# One-centre partial-wave expansion of the free propagator

## Premises and conventions

I measure lengths in Bohr radii $a_0$ and energies in rydbergs, so that a nonrelativistic electron in zero potential has the Hamiltonian $H_0=-\nabla^2$. I work in the whole of three-dimensional space, with one spin direction, at a real energy $E>0$, and I put $\kappa=\sqrt{E}>0$. I define the free propagator of the Korringa–Kohn–Rostoker method as the solution of

$$(\nabla^2+E)\,G_0(\mathbf r,\mathbf r';E)=\delta(\mathbf r-\mathbf r') \tag{1}$$

that obeys the outgoing-wave condition, uniformly in direction and at fixed $\mathbf r'$:

$$\lim_{r\to\infty} r\left(\frac{\partial}{\partial r}-i\kappa\right)G_0=0. \tag{2}$$

By Rellich's uniqueness theorem, a solution of the homogeneous equation in all space that obeys (2) vanishes. Hence (1) and (2) have at most one solution.

The expansion centre is the origin, and I take $r,r'>0$. I write $r_<$ and $r_>$ for the smaller and the larger of the two radii, $u=\hat{\mathbf r}\cdot\hat{\mathbf r}'$ for the cosine of the angle between the two points, and

$$R=|\mathbf r-\mathbf r'|=\sqrt{r^2+r'^2-2rr'u}.$$

My spherical harmonics $Y_L$, with $L=(l,m)$, are real and orthonormal on the unit sphere. Their addition theorem, with the Legendre polynomial $P_l$, reads

$$\sum_{m=-l}^{l}Y_L(\hat{\mathbf r})\,Y_L(\hat{\mathbf r}')=\frac{2l+1}{4\pi}P_l(u). \tag{3}$$

## Step 1: the closed form

I try a function of $R$ alone. For $R>0$, equation (1) becomes $(RG_0)''+\kappa^2RG_0=0$, so that $RG_0=Ae^{i\kappa R}+Be^{-i\kappa R}$. Condition (2) forces $B=0$.

To find $A$, I integrate (1) over a ball of radius $\varepsilon$ about $\mathbf r'$. The term $EG_0$ contributes an amount of order $\varepsilon^2$. Gauss's theorem turns the Laplacian term into the flux

$$4\pi\varepsilon^2\left.\frac{dG_0}{dR}\right|_{R=\varepsilon}=4\pi A\,(i\kappa\varepsilon-1)\,e^{i\kappa\varepsilon}\;\longrightarrow\;-4\pi A\qquad(\varepsilon\to0).$$

The right side of (1) integrates to 1, so $A=-1/(4\pi)$ and

$$G_0=-\frac{e^{i\kappa R}}{4\pi R}. \tag{4}$$

By uniqueness, this is the propagator.

## Step 2: reduction to a radial equation

For $r\ne r'$ I have $R\ge|r-r'|>0$, so (4) is analytic in $u$ on the closed interval $[-1,1]$. Its Legendre series therefore converges absolutely and uniformly in $u$. Using (3), I write that series as

$$G_0=\sum_{l=0}^{\infty}\frac{2l+1}{4\pi}\,g_l(r,r')\,P_l(u)=\sum_L g_l(r,r')\,Y_L(\hat{\mathbf r})\,Y_L(\hat{\mathbf r}'), \tag{5}$$

where the orthogonality of the $P_l$ gives

$$g_l(r,r')=2\pi\int_{-1}^{1}G_0\,P_l(u)\,du. \tag{6}$$

Next I multiply (1) by $Y_L(\hat{\mathbf r})$ and integrate over the directions of $\mathbf r$. The angular part of the Laplacian is self-adjoint on the sphere and acts on $Y_L$ as $-l(l+1)/r^2$. The delta function gives $Y_L(\hat{\mathbf r}')\,\delta(r-r')/r^2$. Cancelling the common factor $Y_L(\hat{\mathbf r}')$ leaves

$$\frac{1}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial g_l}{\partial r}\right)+\left[\kappa^2-\frac{l(l+1)}{r^2}\right]g_l=\frac{\delta(r-r')}{r^2}. \tag{7}$$

Through (6), $g_l$ inherits two boundary conditions from $G_0$: it is bounded as $r\to0$, and it obeys (2) as $r\to\infty$.

## Step 3: the radial solutions and their Wronskian

Away from $r=r'$, equation (7) is the spherical Bessel equation in $x=\kappa r$. I fix the signs of its solutions by Rayleigh's formulas,

$$j_l(x)=(-x)^l\left(\frac1x\frac{d}{dx}\right)^l\frac{\sin x}{x},\qquad n_l(x)=-(-x)^l\left(\frac1x\frac{d}{dx}\right)^l\frac{\cos x}{x},$$

and I define $h_l=j_l+in_l$. At large $x$ the leading term is the one in which every derivative acts on the sine or cosine:

$$j_l\simeq\frac{\sin(x-l\pi/2)}{x},\qquad n_l\simeq-\frac{\cos(x-l\pi/2)}{x},\qquad h_l\simeq(-i)^{l+1}\frac{e^{ix}}{x}. \tag{8}$$

At small $x$ I insert the Taylor series of the sine and cosine and obtain, with $(-1)!!=1$,

$$\begin{aligned}j_l(x)&=\frac{x^l}{(2l+1)!!}\left[1-\frac{x^2}{2(2l+3)}+O(x^4)\right],\\ n_l(x)&=-\frac{(2l-1)!!}{x^{l+1}}\left[1+\frac{x^2}{2(2l-1)}+O(x^4)\right].\end{aligned} \tag{9}$$

Up to constant factors, then, $j_l$ is the solution bounded at the origin and $h_l$ is the outgoing one.

For the Wronskian, I multiply the equation for $n_l$ by $j_l$ and subtract the equation for $j_l$ multiplied by $n_l$. The terms without derivatives cancel, leaving

$$\frac{d}{dx}\left[x^2\,(j_ln_l'-j_l'n_l)\right]=0.$$

I evaluate the constant at large $x$, where (8) makes the bracket tend to $\sin^2(x-l\pi/2)+\cos^2(x-l\pi/2)=1$. Thus

$$j_ln_l'-j_l'n_l=\frac{1}{x^2},\qquad j_lh_l'-j_l'h_l=\frac{i}{x^2}. \tag{10}$$

## Step 4: matching at the source radius

The boundary conditions make $g_l$ proportional to $j_l(\kappa r)$ for $r<r'$ and to $h_l(\kappa r)$ for $r>r'$. A jump of $g_l$ at $r'$ would put the derivative of a delta function into the left side of (7), and the right side contains none. So $g_l$ is continuous, which leaves one unknown coefficient:

$$g_l=C_l\,j_l(\kappa r_<)\,h_l(\kappa r_>).$$

I multiply (7) by $r^2$ and integrate across a shrinking interval about $r'$. The term without derivatives is bounded and drops out, so

$$r'^2\left[\frac{\partial g_l}{\partial r}\right]_{r'-0}^{r'+0}=1.$$

Inserting the form of $g_l$ and using (10) at $x=\kappa r'$, I find

$$1=C_l\,\kappa r'^2\,(j_lh_l'-j_l'h_l)=C_l\,\kappa r'^2\,\frac{i}{\kappa^2r'^2}=\frac{iC_l}{\kappa}.$$

Hence $C_l=-i\kappa$, independent of $l$ and $r'$. With (4) and (5), the result is

$$\boxed{\,G_0=-\frac{e^{i\kappa|\mathbf r-\mathbf r'|}}{4\pi|\mathbf r-\mathbf r'|}=-i\kappa\sum_L j_l(\kappa r_<)\,h_l(\kappa r_>)\,Y_L(\hat{\mathbf r})\,Y_L(\hat{\mathbf r}')\,} \tag{11}$$

It holds under the premises used: zero potential in all space, $E>0$, the outgoing condition (2), and $r\ne r'$.

## Step 5: the density of states

For real $\kappa$ the functions $j_l$ and $n_l$ are real, so each coefficient splits as

$$\operatorname{Re}g_l=\kappa\,j_l(\kappa r_<)\,n_l(\kappa r_>),\qquad \operatorname{Im}g_l=-\kappa\,j_l(\kappa r)\,j_l(\kappa r'). \tag{12}$$

By (4), the real part of $G_0$ diverges as $R\to0$, while $\operatorname{Im}G_0=-\sin(\kappa R)/(4\pi R)$ has a finite limit. The density of states per spin, per unit volume and per unit energy is therefore

$$\rho(E)=-\frac1\pi\lim_{\mathbf r'\to\mathbf r}\operatorname{Im}G_0=\frac{\kappa}{4\pi^2}. \tag{13}$$

I check sign and factor by counting plane waves. The number per unit volume with wave number below $\kappa$ is $(4\pi\kappa^3/3)/(2\pi)^3=E^{3/2}/(6\pi^2)$, and its derivative with respect to $E$ is (13).

Since $\operatorname{Im}G_0$ is an entire function of $R^2$, its Legendre series converges at $r=r'$ as well, with coefficients given by (12) through continuity. Setting $r=r'$ and $u=1$, where $P_l=1$, and comparing with (13), I obtain the sum rule

$$\sum_{l=0}^{\infty}(2l+1)\,j_l(\kappa r)^2=1.$$

## Step 6: the static limit

I now let $\kappa\to0$ at fixed $l$, $r$ and $r'$, and insert (9) into (12). In the real part the powers of $\kappa$ cancel, since $\kappa\cdot\kappa^l/\kappa^{l+1}=1$, and the double factorials leave $1/(2l+1)$:

$$\operatorname{Re}g_l=-\frac{1}{2l+1}\frac{r_<^l}{r_>^{l+1}}\left[1+c_lE+O(E^2)\right],\qquad c_l=\frac{r_>^2}{2(2l-1)}-\frac{r_<^2}{2(2l+3)}. \tag{14}$$

The imaginary part vanishes in the limit:

$$\operatorname{Im}g_l=-\frac{\kappa^{2l+1}(rr')^l}{[(2l+1)!!]^2}\left[1+O(E)\right]. \tag{15}$$

To pass from the coefficients to the sum, I use $|e^{i\kappa R}-1|\le\kappa R$ in (4), which gives

$$\left|G_0+\frac{1}{4\pi R}\right|\le\frac{\kappa}{4\pi}.$$

The convergence is thus uniform in $u$, and I may take the limit under the integral (6). The limits of the $g_l$ are consequently the Legendre coefficients of $-1/(4\pi R)$. For $r\ne r'$ that function is analytic in $u$ on $[-1,1]$ and equals its own Legendre series. Multiplying by $-4\pi$, I recover the Laplace multipole expansion:

$$\frac{1}{|\mathbf r-\mathbf r'|}=\sum_{l=0}^{\infty}\frac{r_<^l}{r_>^{l+1}}P_l(u)=\sum_L\frac{4\pi}{2l+1}\frac{r_<^l}{r_>^{l+1}}\,Y_L(\hat{\mathbf r})\,Y_L(\hat{\mathbf r}'). \tag{16}$$

The Taylor series of (4) in $\kappa$,

$$G_0=-\frac{1}{4\pi R}-\frac{i\kappa}{4\pi}+\frac{ER}{8\pi}+O(\kappa^3),$$

also converges uniformly in $u$, so I may compare it with (14) and (15) order by order. The term linear in $\kappa$ comes from $l=0$ alone, and (15) reproduces it. The term linear in $E$ gives the identity

$$\sum_{l=0}^{\infty}c_l\,\frac{r_<^l}{r_>^{l+1}}P_l(u)=-\frac R2. \tag{17}$$

If I stop (16) at $l=N$, then $|P_l(u)|\le1$ bounds the remainder $\Delta_N$ by a geometric series in $t=r_</r_>$:

$$|\Delta_N|\le\frac{t^{N+1}}{r_>(1-t)}. \tag{18}$$

## Numerical illustration

I choose $r_<$ = 1.5 and $r_>$ = 3 Bohr radii, with $u$ = 0.5. Then $R$ = 2.598 Bohr radii and $t$ = 0.50. I evaluate $-4\pi$ times the series (11), stopped at $l=N$:

$$S_N(\kappa)=i\kappa\sum_{l=0}^{N}(2l+1)\,j_l(\kappa r_<)\,h_l(\kappa r_>)\,P_l(u).$$

By (11), it tends to $e^{i\kappa R}/R$ as $N\to\infty$. For $\kappa=0$ I use the partial sums of (16). All entries of the table are in units of $1/a_0$.

| $\kappa$ | $\operatorname{Re}S_2$ | $\operatorname{Re}S_4$ | $\operatorname{Re}S_8$ | $\cos(\kappa R)/R$ | $\operatorname{Im}S_8$ | $\sin(\kappa R)/R$ |
|---|---|---|---|---|---|---|
| 0.5 | 0.129666 | 0.100137 | 0.103531 | 0.103317 | 0.370775 | 0.370775 |
| 0.1 | 0.393497 | 0.369071 | 0.372186 | 0.371983 | 0.098879 | 0.098879 |
| 0.01 | 0.406122 | 0.381869 | 0.384973 | 0.384770 | 0.009999 | 0.009999 |
| 0 | 0.406250 | 0.381999 | 0.385103 | 0.384900 | 0 | 0 |

In the static row, the partial sums with $N=2$, 4 and 8 differ from $1/R$ in magnitude by 0.021350, 0.002901 and 0.000203. Each difference lies below its bound from (18), which is 0.083333, 0.020833 and 0.001302 respectively.

At $\kappa$ = 0.01, the ratio $\operatorname{Im}S_8/\kappa$ is 0.99989, against the limit 1 that follows from (15). At the same $\kappa$, the quotient $[\operatorname{Re}S_8(\kappa)-S_8(0)]/E$ is -1.29892. Its limit for $E\to0$ is the sum in (17) stopped at $l=8$, which is -1.29899, and the complete sum is $-R/2$ = -1.29904. The partial-wave sum thus approaches the Laplace multipole sum with an imaginary part linear in $\sqrt E$ and a real correction linear in $E$.

The real part of $S_N$ is plotted against $\kappa$ for $N=2$, 4 and 8, together with its limit $\cos(\kappa R)/R$, at fixed $r_<$ = 1.5 and $r_>$ = 3 Bohr radii and $u$ = 0.5. Near the static limit all three sums lie close to the closed form, but a larger $\kappa$ calls for more partial waves. The sum with $N=2$ departs first and that with $N=4$ later, while the sum with $N=8$ follows the closed form over the whole range shown.

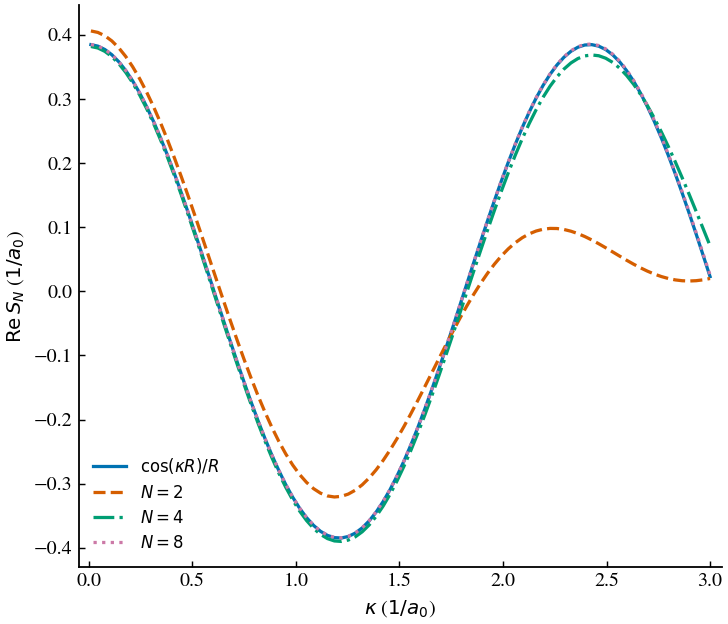

